\section*{Worked problem: effective interstitial diffusivity in a SiGe:C base}

\subsection*{Statement}

An implant has left an excess of silicon self-interstitials in the carbon-doped base of a SiGe:C heterojunction bipolar transistor, which is then held at $900\,^\circ\mathrm{C}$. We want to know how fast the excess leaves the base and how much boron diffusion it causes on the way. The base is modelled as a slab $0<x<L$ under the following premises.

\begin{enumerate}
\item Temperature, germanium content and strain are uniform and constant, and so is every coefficient. Transport is one-dimensional and follows Fick's law without drift.

\item Free interstitials (concentration $C_I$, diffusivity $D_I$) are captured by immobile substitutional carbon (concentration $C_s$) to form complexes (concentration $C_c$, diffusivity $D_c$). Each complex is made from one interstitial and one carbon atom. The net capture rate per unit volume is
\begin{equation}
r = k_f C_s C_I - k_b C_c ,
\label{eq:rate}
\end{equation}
with capture coefficient $k_f$ and break-up rate $k_b$. The model contains no other reaction.

\item The reaction is in local equilibrium: $C_c = K C_s C_I$ with $K=k_f/k_b$.

\item The carbon is unsaturated, $C_c\ll C_s$, and $C_s$ is treated as uniform and constant.

\item Both faces are perfect sinks, which hold $C_I$ at its equilibrium value $C_I^*$ and $C_c$ at $KC_sC_I^*$. At $t=0$ the total excess of interstitials, free and bound, has the uniform value $n_0$ and is already in local equilibrium.

\item Boron is a dilute tracer that does not alter the interstitial balance. Its diffusivity is $D_B = D_B^*\,C_I/C_I^*$.
\end{enumerate}

The data follow. The entries marked as assumed are round parameters of the model at the anneal temperature, so the results belong to the model and are not measured properties of SiGe:C.

\begin{center}
\begin{tabular}{llll}
\hline
Quantity & Symbol & Value & Status \\
\hline
Base thickness & $L$ & $40\ \mathrm{nm}$ & given \\
Substitutional carbon & $C_s$ & $1.0 \times 10^{20}\ \mathrm{cm^{-3}}$ & given \\
Initial total excess & $n_0$ & $1.0 \times 10^{17}\ \mathrm{cm^{-3}}$ & given \\
Free-interstitial diffusivity & $D_I$ & $1.0 \times 10^{-8}\ \mathrm{cm^2/s}$ & assumed \\
Complex diffusivity & $D_c$ & $1.0 \times 10^{-9}\ \mathrm{cm^2/s}$ & assumed \\
Equilibrium constant & $K$ & $1.0 \times 10^{-18}\ \mathrm{cm^3}$ & assumed \\
Capture coefficient & $k_f$ & $1.0 \times 10^{-14}\ \mathrm{cm^3/s}$ & assumed \\
Equilibrium free interstitials & $C_I^*$ & $1.0 \times 10^{12}\ \mathrm{cm^{-3}}$ & assumed \\
Equilibrium boron diffusivity & $D_B^*$ & $1.0 \times 10^{-15}\ \mathrm{cm^2/s}$ & assumed \\
\hline
\end{tabular}
\end{center}

\begin{itemize}
\item[(a)] Show that the excess obeys a diffusion equation, and find its effective diffusivity $D_{\mathrm{eff}}$.
\item[(b)] Find the time in which nine tenths of the excess leaves the base.
\item[(c)] Find the extra boron diffusion at the centre of the base.
\item[(d)] Compare with a base without carbon and with one whose complexes are immobile, at the same $n_0$. What carbon concentration halves the extra boron diffusion length of the carbon-free base?
\item[(e)] Check premises 3 and 4 against the solution.
\end{itemize}

\subsection*{Solution}

\subsubsection*{(a) The effective diffusivity}

Each capture removes one free interstitial and one substitutional carbon atom and creates one complex. The balance equations are therefore
\begin{align}
\frac{\partial C_I}{\partial t} &= D_I\frac{\partial^2 C_I}{\partial x^2} - r , \label{eq:free}\\
\frac{\partial C_c}{\partial t} &= D_c\frac{\partial^2 C_c}{\partial x^2} + r , \label{eq:bound}\\
\frac{\partial C_s}{\partial t} &= -r . \label{eq:carbon}
\end{align}
Premise 4 replaces Eq.~\eqref{eq:carbon} by a constant $C_s$; we return to that equation in part (e). Define the dimensionless constant $\kappa$ and the free, bound and total excess concentrations by
\begin{equation}
\kappa = KC_s,\qquad u = C_I-C_I^*,\qquad v = C_c-\kappa C_I^*,\qquad n=u+v .
\end{equation}

Local equilibrium means that $r$ is small compared with each of the two terms in Eq.~\eqref{eq:rate}. It does not make $r$ small compared with the diffusion terms, so we eliminate $r$ by adding Eqs.~\eqref{eq:free} and \eqref{eq:bound}:
\begin{equation}
\frac{\partial n}{\partial t} = \frac{\partial^2}{\partial x^2}\left(D_I u + D_c v\right).
\label{eq:sum}
\end{equation}
Premise 3 now gives $v=\kappa u$, hence $n=(1+\kappa)u$. Because $\kappa$ depends on neither $x$ nor $t$, it passes through the derivatives:
\begin{equation}
(1+\kappa)\frac{\partial u}{\partial t} = P\,\frac{\partial^2 u}{\partial x^2},
\qquad P = D_I+\kappa D_c .
\label{eq:storage}
\end{equation}
The factor $1+\kappa$ is the total excess stored per free excess interstitial, and $-P\,\partial u/\partial x$ is the total flux. Dividing by $1+\kappa$ gives
\begin{equation}
\frac{\partial u}{\partial t} = D_{\mathrm{eff}}\frac{\partial^2 u}{\partial x^2},
\qquad
\boxed{D_{\mathrm{eff}} = \frac{D_I+KC_sD_c}{1+KC_s}} .
\label{eq:deff}
\end{equation}
Since $v$ and $n$ are constant multiples of $u$, they obey the same equation.

Equation~\eqref{eq:deff} is the mean of $D_I$ and $D_c$, weighted with the free fraction $1/(1+\kappa)$ and the bound fraction $\kappa/(1+\kappa)$. Its derivative is
\begin{equation}
\frac{dD_{\mathrm{eff}}}{d\kappa} = \frac{D_c-D_I}{(1+\kappa)^2},
\end{equation}
so adding carbon slows the spreading of the excess if $D_c<D_I$, as in our data, and speeds it up if $D_c>D_I$. Inserting the data,
\begin{align}
\kappa &= (1.0 \times 10^{-18}\ \mathrm{cm^3})(1.0 \times 10^{20}\ \mathrm{cm^{-3}}) = 100,\\
P &= 1.0 \times 10^{-8}\ \mathrm{cm^2/s} + 100\,(1.0 \times 10^{-9}\ \mathrm{cm^2/s}) = 1.10 \times 10^{-7}\ \mathrm{cm^2/s},\\
D_{\mathrm{eff}} &= \frac{ 1.10 \times 10^{-7}\ \mathrm{cm^2/s} }{ 101 } = 1.09 \times 10^{-9}\ \mathrm{cm^2/s}.
\end{align}
This is smaller than $D_I$ by a factor of $9.18$. The free fraction of the excess is $0.990\,\%$, and the complexes carry the share $\kappa D_c/P = 90.9\,\%$ of the flux.

\subsubsection*{(b) Draining of the base}

The free excess starts from the uniform value
\begin{equation}
u_0 = \frac{n_0}{1+\kappa} = \frac{ 1.0 \times 10^{17}\ \mathrm{cm^{-3}} }{ 101 } = 9.90 \times 10^{14}\ \mathrm{cm^{-3}}
\end{equation}
and vanishes at both faces. We expand it in the functions $\sin(m\pi x/L)$. The coefficients of a constant $u_0$ are $4u_0/(m\pi)$ for odd $m$ and zero for even $m$, and by Eq.~\eqref{eq:deff} each term decays at the rate $D_{\mathrm{eff}}(m\pi/L)^2$. Thus
\begin{equation}
u(x,t) = \frac{4u_0}{\pi}\sum_{m\ \mathrm{odd}}\frac{1}{m}\sin\frac{m\pi x}{L}\,e^{-m^2t/\tau},
\qquad \tau = \frac{L^2}{\pi^2D_{\mathrm{eff}}} .
\label{eq:series}
\end{equation}
The average of $\sin(m\pi x/L)$ over the slab is $2/(m\pi)$ for odd $m$, so the fraction of the excess still in the base is
\begin{equation}
f(t) = \frac{8}{\pi^2}\sum_{m\ \mathrm{odd}}\frac{e^{-m^2t/\tau}}{m^2} .
\end{equation}
Setting the first term equal to $1/10$ gives the draining time $t_d=\tau\ln(80/\pi^2)$. At that time the remaining terms add up to $6.0 \times 10^{-10}$, too little to change the digits quoted here:
\begin{align}
\tau &= \frac{(4.0 \times 10^{-6}\ \mathrm{cm})^2}{\pi^2\,(1.09 \times 10^{-9}\ \mathrm{cm^2/s})} = 1.49\ \mathrm{ms},\\
t_d &= 2.09\,\tau = 3.11\ \mathrm{ms}.
\end{align}

\subsubsection*{(c) Extra boron diffusion}

By premise 6, $D_B = D_B^*+D_B^*u/C_I^*$. Over the whole transient, the excess therefore adds $D_B^*\Phi/C_I^*$ to the time integral of the boron diffusivity, where
\begin{equation}
\Phi(x) = \int_0^\infty u(x,t)\,dt
\end{equation}
is the exposure to free excess interstitials. To find it, integrate Eq.~\eqref{eq:storage} over all time. The total excess $(1+\kappa)u$ falls from $n_0$ to zero, so $P\,\Phi''=-n_0$, with $\Phi=0$ at both faces. The solution is
\begin{equation}
\Phi(x) = \frac{n_0\,x(L-x)}{2P},\qquad \Phi(L/2) = \frac{n_0L^2}{8\,(D_I+\kappa D_c)} .
\label{eq:exposure}
\end{equation}
We express the central value in two ways. The time $t_B=\Phi(L/2)/C_I^*$ is the duration of an anneal without excess that gives the same integral of $D_B$. The extra boron diffusion length is defined as $\ell=\sqrt{2D_B^*t_B}$. Their values are
\begin{align}
t_B &= \frac{(1.0 \times 10^{17}\ \mathrm{cm^{-3}})(4.0 \times 10^{-6}\ \mathrm{cm})^2}{8\,(1.10 \times 10^{-7}\ \mathrm{cm^2/s})(1.0 \times 10^{12}\ \mathrm{cm^{-3}})} = 1.82\ \mathrm{s},\\
\ell &= \sqrt{2\,(1.0 \times 10^{-15}\ \mathrm{cm^2/s})(1.82\ \mathrm{s})} = 0.603\ \mathrm{nm}.
\end{align}

\subsubsection*{(d) What the carbon changes}

The same formulas with $\kappa=0$ describe the base without carbon, and with $D_c=0$ the base with immobile complexes.

\begin{center}
\begin{tabular}{llll}
\hline
 & No carbon & Immobile complexes & Mobile complexes \\
\hline
$D_{\mathrm{eff}}$ ($\mathrm{cm^2/s}$) & $1.00 \times 10^{-8}$ & $9.90 \times 10^{-11}$ & $1.09 \times 10^{-9}$ \\
$u_0/C_I^*$ & $1.00 \times 10^{5}$ & $990$ & $990$ \\
$t_d$ (ms) & $0.339$ & $34.3$ & $3.11$ \\
$t_B$ (s) & $20$ & $20$ & $1.82$ \\
$\ell$ (nm) & $2$ & $2$ & $0.603$ \\
\hline
\end{tabular}
\end{center}

Immobile complexes give the smallest $D_{\mathrm{eff}}$ of the three cases, yet they leave $\ell$ unchanged. The reason is seen by writing Eq.~\eqref{eq:exposure} as $\Phi(L/2)=\pi^2u_0\tau/8$. Immobile complexes lower $u_0$ by the factor $1+\kappa$ and lengthen $\tau$ by the same factor, so the product stays the same.

Mobile complexes carry interstitials to the faces in bound form, in which they do not act on boron under premise 6. Relative to the length $\ell_0$ without carbon,
\begin{equation}
\frac{\ell}{\ell_0} = \sqrt{\frac{D_I}{P}} = \left(1+\frac{KC_sD_c}{D_I}\right)^{-1/2},
\end{equation}
which is $0.302$ for our data. At fixed $n_0$ and $L$, the duration of the transient is thus set by $D_{\mathrm{eff}}$, and the total exposure by $P=(1+\kappa)D_{\mathrm{eff}}$. Halving the length requires $P=4D_I$, that is
\begin{equation}
C_s = \frac{3D_I}{KD_c} = \frac{3\,(1.0 \times 10^{-8}\ \mathrm{cm^2/s})}{(1.0 \times 10^{-18}\ \mathrm{cm^3})(1.0 \times 10^{-9}\ \mathrm{cm^2/s})} = 3.0 \times 10^{19}\ \mathrm{cm^{-3}} .
\end{equation}

The carbon concentration $C_s$ is varied in the figure, which shows $D_{\mathrm{eff}}/D_I$ and $\ell/\ell_0$ for mobile and immobile complexes, with the other data held fixed and premises 3 and 4 taken to hold throughout. With immobile complexes $D_{\mathrm{eff}}$ keeps falling as carbon is added, yet $\ell$ stays at $\ell_0$. With mobile complexes $D_{\mathrm{eff}}$ levels off at $D_c = 0.10\,D_I$, while $\ell$ continues to fall and passes $\ell_0/2$ at $C_s = 3.0 \times 10^{19}\ \mathrm{cm^{-3}}$.

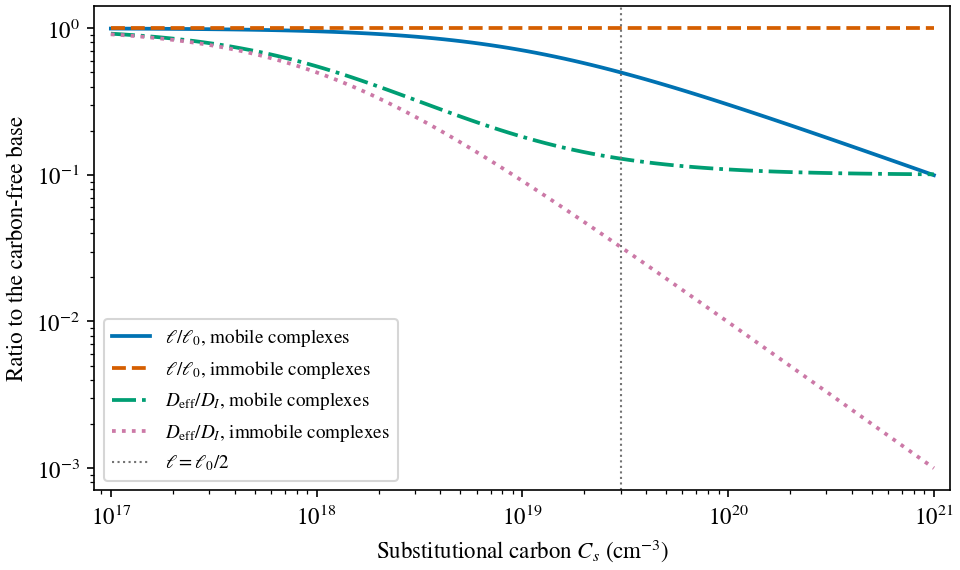

\subsubsection*{(e) Checking the premises}

\paragraph{Unsaturated carbon.} The maximum principle for Eq.~\eqref{eq:deff} gives $0\le u\le u_0$. Hence
\begin{equation}
\frac{C_c}{C_s} = KC_I \le K(C_I^*+u_0) = 9.91 \times 10^{-4} .
\end{equation}

\paragraph{Uniform carbon.} Equations~\eqref{eq:free} and \eqref{eq:deff} give the net capture rate that the solution requires, $r=(D_I/D_{\mathrm{eff}}-1)\,\partial u/\partial t$. Inserting it in Eq.~\eqref{eq:carbon} and integrating over time,
\begin{equation}
C_s(x,t)-C_s(x,0) = \left(\frac{D_I}{D_{\mathrm{eff}}}-1\right)\left[u_0-u(x,t)\right].
\end{equation}
The change is largest at the end of the transient, where it reaches
\begin{equation}
\Delta C_s = \left(\frac{D_I}{D_{\mathrm{eff}}}-1\right)u_0 = 8.10 \times 10^{15}\ \mathrm{cm^{-3}} .
\label{eq:dcs}
\end{equation}
This is a fraction $8.1 \times 10^{-5}$ of $C_s$. With immobile complexes the fraction is $9.9 \times 10^{-4}$.

\paragraph{Local equilibrium and the decay time.} Keep $C_s$ constant but drop premise 3. Then $r=au-k_bv$, with
\begin{equation}
a = k_fC_s = 1.0 \times 10^{6}\ \mathrm{s^{-1}},\qquad k_b = \frac{k_f}{K} = 1.0 \times 10^{4}\ \mathrm{s^{-1}},
\end{equation}
and $a/k_b=\kappa$. For $u$ and $v$ proportional to $e^{-\lambda t}\sin qx$, Eqs.~\eqref{eq:free} and \eqref{eq:bound} have a nonzero solution if $(a+D_Iq^2-\lambda)(k_b+D_cq^2-\lambda)=ak_b$, or
\begin{equation}
\lambda^2-\left[a+k_b+(D_I+D_c)q^2\right]\lambda+(aD_c+k_bD_I)q^2+D_ID_cq^4=0 .
\label{eq:quadratic}
\end{equation}
At $q=0$ the roots are $a+k_b$, the rate at which local equilibrium is restored, and zero. Expanding the smaller root in powers of $q^2$ and matching orders gives
\begin{equation}
\lambda_- = D_{\mathrm{eff}}\,q^2-\frac{\kappa\,(D_I-D_c)^2}{(1+\kappa)^2(a+k_b)}\,q^4+O(q^6).
\end{equation}
The leading term recovers Eq.~\eqref{eq:deff} as the long-wavelength limit of the full kinetics. For the fundamental mode, $q=\pi/L$, the larger root of Eq.~\eqref{eq:quadratic} corresponds to a relaxation time of $9.8 \times 10^{-7}\ \mathrm{s}$. The smaller root lies below $1/\tau$ by $0.044\,\%$, or by $0.60\,\%$ for immobile complexes.

\paragraph{Local equilibrium and the exposure.} Let $\Psi=\int_0^\infty v\,dt$. Equation~\eqref{eq:sum} does not use premise 3, and its time integral gives $D_I\Phi+D_c\Psi=n_0x(L-x)/2$. The time integral of $r$ gives $a\Phi-k_b\Psi=-\Delta C_s$. Eliminating $\Psi$,
\begin{equation}
P\,\Phi = \frac{n_0\,x(L-x)}{2}-\frac{D_c\,\Delta C_s}{k_b} .
\end{equation}
To first order in $1/k_b$ at fixed $K$, we may take $\Delta C_s$ from Eq.~\eqref{eq:dcs}. The finite reaction rate then lowers the central exposure by the fraction $8D_c\Delta C_s/(k_bn_0L^2)=0.41\,\%$, and this correction vanishes for immobile complexes.

The saturation of the carbon, the change in $C_s$ and the corrections to the decay rate and the central exposure are each below one percent, so premises 3 and 4 are consistent with the solution for the tabulated data.